# Copper crossing one tin grain: limits and scaling of the linear growth law

## Premises and the law

A bump holds one tin grain of height $H$ between a copper source at $z=0$ and a nickel pad at $z=H$. I fix these conventions.

- $\Delta c$ is the drop in copper concentration (atoms per volume) from source to pad. Full capture means $c=0$ at the nickel pad, so $\Delta c$ is also the source concentration.
- $q$ is the angle between the tin c-axis and the joint normal. $D_c$ and $D_a$ are the copper diffusivities along and across the c-axis.
- $V_c$ is the compound volume per formula unit, and $m$ is the number of copper atoms in that unit. All captured copper goes into the compound.
- The grain is wide: the concentration depends on $z$ and not on the lateral position. I relax this below.

With $\hat c=(\sin q,\cos q)$ in the $x$–$z$ plane, the diffusion tensor is $D_a\mathbf 1+(D_c-D_a)\hat c\hat c^{T}$. Its normal component is
$$D_n=D_a\sin^2 q+D_c\cos^2 q .$$
In steady state the gradient is $-\Delta c/H$ and the normal flux is $J=D_n\Delta c/H$. Each formula unit takes $m$ copper atoms, so the added thickness is
$$h_1=\frac{V_c\,\Delta c\,D_n\,t}{m\,H}.$$

My setting is $q=\pi/2$, the c-axis in the pad plane. Then $D_n=D_a$. I compare it with the same bump at $q=0$.

## Dimensional analysis

I count copper atoms and formula units as separate dimensions beside length and time. The eight quantities $h,H,t,D_a,D_c,\Delta c,V_c,m$ then leave four groups, and the angle $q$ joins them:
$$\frac hH=\Phi\!\left(\frac{D_at}{H^2},\;r=\frac{D_c}{D_a},\;\varepsilon=\frac{V_c\Delta c}{m},\;q\right).$$
The law above is
$$\frac{h_1}{H}=x,\qquad x=\varepsilon\tau,\qquad \tau=\frac{D_nt}{H^2}.$$
So $V_c$, $\Delta c$ and $m$ enter through $\varepsilon$ alone, and orientation enters through $D_n$.

Two further effects bring two more groups.

- **Finite capture rate.** If the pad takes up copper at $J=k\,c(H)$, the new group is $\lambda=D_n/(kH)$.
- **Tin consumption.** For a model compound of formula Cu$_6$Sn$_5$, $m=6$, and each unit removes five tin atoms of volume $V_{Sn}$. A compound thickness $h$ removes a tin height $sh$, with $s=5V_{Sn}/V_c$.

## Time: short and long

**Start-up.** I begin with a copper-free grain, fixed $H$ and full capture. The Laplace transform of the diffusion equation gives, with $u$ conjugate to $\tau$, the captured amount per area in units of $H\Delta c$:
$$\bar N(u)=\frac{\sqrt u}{u^2\sinh\sqrt u}.$$

For late times I collect the poles. The double pole at $u=0$ follows from $\sqrt u/\sinh\sqrt u=1-u/6+\dots$, and the first pole on the negative axis lies at $u=-\pi^2$:
$$N=\tau-\frac16+\frac{2}{\pi^2}e^{-\pi^2\tau}+\dots$$
The growth line is delayed by $t_0=H^2/(6D_n)$. The thickness lost is $\varepsilon H/6$, which contains no diffusivity: orientation changes the delay but not the offset.

For early times I expand $1/\sinh\sqrt u\approx 2e^{-\sqrt u}$. Inversion gives a flux $2(\pi\tau)^{-1/2}e^{-1/(4\tau)}$, and its time integral is
$$N\approx\frac{8\,\tau^{3/2}}{\sqrt\pi}\,e^{-1/(4\tau)}\,(1-6\tau).$$
The crossover between the two regimes lies at $\tau=1/6$.

**Tin loss.** I keep the source plane fixed and let the capture face move into the tin. The diffusion time is $H^2/D_n$, and the height changes over $H^2/(s\varepsilon D_n)$. Their ratio is $s\varepsilon$, so at lowest order in $s\varepsilon$ the profile stays linear at each instant. With the capture resistance in series,
$$\frac{dh}{dt}=\frac{K}{H+L-sh},\qquad K=\varepsilon D_n,\quad L=\frac{D_n}{k}.$$
Here $H$ is the initial height. Integration from $h=0$ gives
$$(H+L)h-\tfrac12sh^2=Kt,$$
$$h=\frac{H+L-\sqrt{(H+L)^2-2sKt}}{s}.$$
The tin is gone when $sh=H$, at
$$t_x=\frac{H(H+2L)}{2sK}.$$
The final thickness $H/s$ does not depend on orientation, but the time needed to reach it does.

**First corrections together.** For small $\lambda$, $sx$ and $1/\tau$,
$$\frac{h}{h_1}\approx1-\lambda+\frac{sx}{2}-\frac{1}{6\tau}.$$
Slow capture and start-up reduce the thickness, while tin loss shortens the path and raises it.

## Height: thin and thick grains

At fixed $t$ I find three ranges.

1. **Thick grain, $H>\sqrt{6D_nt}$.** Copper has not yet set up its steady profile. The early-time form applies once $H\gg\sqrt{6D_nt}$, that is $\tau\ll1/6$.
2. **Middle range.** Here $h\approx Kt/H$, with the corrections above.
3. **Thin grain, $H<H_x$.** All the tin has reacted, and $h=H/s$. Setting $t_x=t$ gives
$$H_x=\sqrt{L^2+2sKt}-L .$$

Within the tin-loss model, $h$ falls with $H$ above $H_x$, because $dh/dH=-h/(H+L-sh)<0$, and rises with $H$ below it. The thickest compound at a given time is therefore $H_x/s$, grown in a grain of height $H_x$.

A capture-limited range, $h\approx V_c\Delta c\,k\,t/m$, needs $H\ll L$ with tin still left. It can open up when $H_x<L$, which means $t<3L^2/(2sK)$.

## Diffusivity and capture rate

Before tin loss matters, the steady rate is $h=h_1/(1+\lambda)$.

- **Small $\lambda$** (low $D_n$ or high $k$): $h\approx h_1(1-\lambda)$, linear in $D_n$.
- **Large $\lambda$** (high $D_n$ or low $k$): $h\approx(V_c\Delta c\,k\,t/m)(1-1/\lambda)$, and orientation drops out at leading order.

The crossover is $D_n=kH$. For $r>1$ the initial rates of the two orientations have the ratio
$$\frac{r(H+L_a)}{H+rL_a}<r,\qquad L_a=\frac{D_a}{k},$$
so finite capture compresses the contrast between grains.

## Concentration, compound volume and stoichiometry

For small $\varepsilon$ the thickness is linear in $\Delta c$, with relative correction $sx/2$. At full capture the tin runs out at $\varepsilon=H^2/(2sD_nt)$. The product $s\varepsilon=5V_{Sn}\Delta c/m$ does not contain $V_c$. The exhaustion time is thus independent of $V_c$, and $h$ stays proportional to $V_c$ throughout the tin-loss law.

## Tilt and anisotropy

The two terms of $D_n$ are equal at $\tan^2q=r$. At fixed $q$ between $0$ and $\pi/2$:

- for $r\gg\tan^2q$, $D_n\approx D_c\cos^2q\,(1+\tan^2q/r)$;
- for $r\ll\tan^2q$, $D_n\approx D_a\sin^2q\,(1+r\cot^2q)$.

Near the normal, $D_n\approx D_c[1-(1-1/r)q^2]$. Near the pad plane I write $q=\pi/2-\delta$ and find
$$D_n\approx D_a\,[1+(r-1)\delta^2].$$
There is no linear term in $\delta$, and at $\delta=0$ the value of $D_c$ has no effect.

## Width: where the law needs a wide grain

A tilted grain also drives copper sideways, since $D_{xz}=(D_c-D_a)\sin q\cos q$. Upright, impermeable side walls block that flux. I define $D_{\rm eff}$ by the pad-averaged steady flux $D_{\rm eff}\Delta c/H$ at full capture.

The Dirichlet principle with a linear trial concentration gives an upper bound. The Thomson principle with a uniform vertical trial flux gives a lower one:
$$\frac{1}{\cos^2q/D_c+\sin^2q/D_a}\;\le\;D_{\rm eff}\;\le\;D_a\sin^2q+D_c\cos^2q .$$
The upper bound is the wide-grain law. The lower bound is the slender limit, in which the lateral flux vanishes. Near the pad plane the slender form is $D_a[1+(1-1/r)\delta^2]$, so its tilt correction is smaller than the wide one by the factor $r$.

For the crossover width I look for a disturbance that vanishes on both pads and decays away from a side wall. With $D_{xx}=D_a\cos^2q+D_c\sin^2q$, the equation $D_{xx}c_{xx}+2D_{xz}c_{xz}+D_nc_{zz}=0$ has the solution
$$c\propto e^{-x/\ell}\,e^{D_{xz}z/(D_n\ell)}\sin\frac{\pi z}{H},\qquad \ell=\frac{H\sqrt{D_aD_c}}{\pi D_n}.$$
The wide limit requires a width $W\gg\ell$. At $q=\pi/2$, $\ell=H\sqrt r/\pi$. At that angle $D_{xz}=0$ and the two bounds coincide, so the setting obeys the law at any width.

## Numbers for the bump

The bump has $H=$ 20 µm and $W=$ 40 µm, and I hold it for 7 × 10⁵ s. The material parameters are all assumed, so the results belong to this model:

- $D_a=$ 10⁻¹² m²/s and $D_c=$ 10⁻¹¹ m²/s;
- $\Delta c=$ 5 × 10²³ m⁻³ and $k=$ 10⁻⁶ m/s;
- $V_c=$ 0.2 nm³ and $V_{Sn}=$ 0.027 nm³.

They give $r=$ 10, $\varepsilon=$ 1.67 × 10⁻⁵ and $s=$ 0.675.

| Quantity | c-axis in pad plane | c-axis along normal |
|---|---|---|
| Linear law $h_1$ (µm) | 0.583 | 5.83 |
| Start-up delay $t_0$ (s) | 66.7 | 6.67 |
| Capture group $\lambda$ | 0.0500 | 0.500 |
| Tin-loss correction $sx/2$ | 0.00984 | 0.0984 |
| $h$ with capture and tin loss (µm) | 0.561 | 4.08 |
| Tin exhausted at $t_x$ (s) | 1.96 × 10⁷ | 3.56 × 10⁶ |

The start-up offset, evaluated at full capture, is 0.0556 nm in both columns. I leave it out of the corrected thicknesses. Their ratio is 7.27, below the diffusivity ratio 10, as the series capture resistance requires at the start of growth.

For the c-axis in the pad plane, the height crossovers at this time are:

- tin exhaustion at $H_x=$ 3.09 µm;
- capture length $L=$ 1 µm;
- start-up length $\sqrt{6D_at}=$ 2050 µm.

The bump height lies between $H_x$ and the start-up length, in the range of $1/H$ growth. Since $L<H_x$, no capture-limited range opens at this time.

The thickness with capture and tin loss peaks where the tin is just exhausted, at $H=$ 3.09 µm for the c-axis in the pad plane and 6.05 µm for the c-axis along the normal. The plot shows it against the initial height $H$ for both orientations, beside the linear law $h_1$, at fixed $t=$ 7 × 10⁵ s with the material parameters above and start-up left out. Below each peak $h=H/s$ for either orientation, while toward large $H$ each curve approaches its linear law.

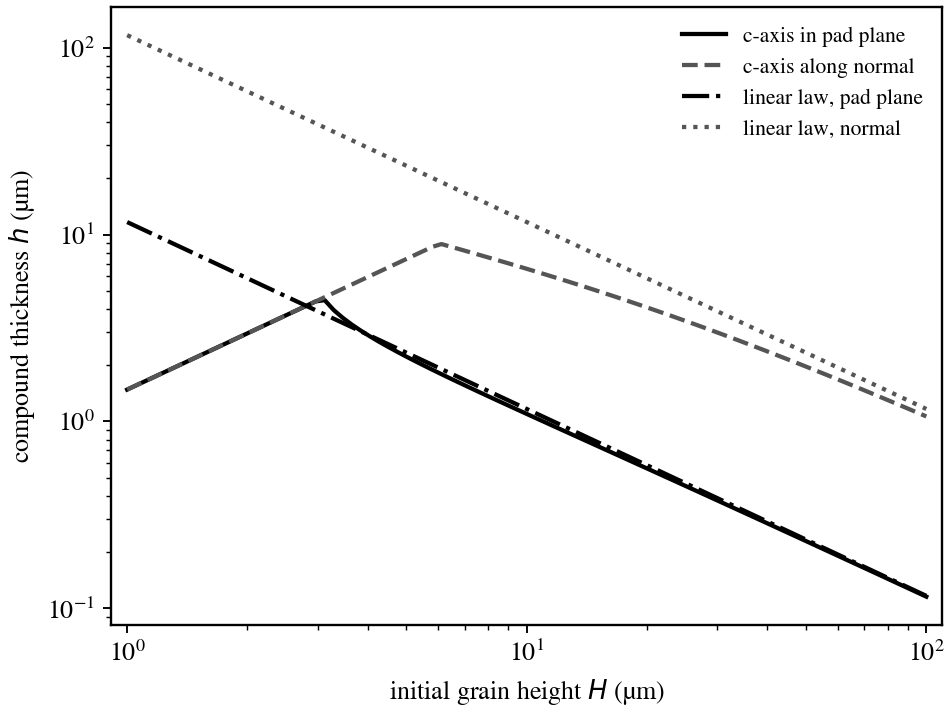

The two terms of $D_n$ balance at $q=$ 72.5 degrees. A tilt of $\delta=$ 0.1 rad out of the pad plane multiplies the full-capture linear growth by 1.090 in the wide limit and by 1.009 in the slender limit. The edge length at $q=\pi/2$ is 20.1 µm, so $W/\ell=$ 1.99. For this slightly tilted bump I therefore quote the two factors as bounds. With the c-axis in the pad plane both become 1, and the full-capture linear law is $h_1=V_c\Delta c\,D_a\,t/(mH)$.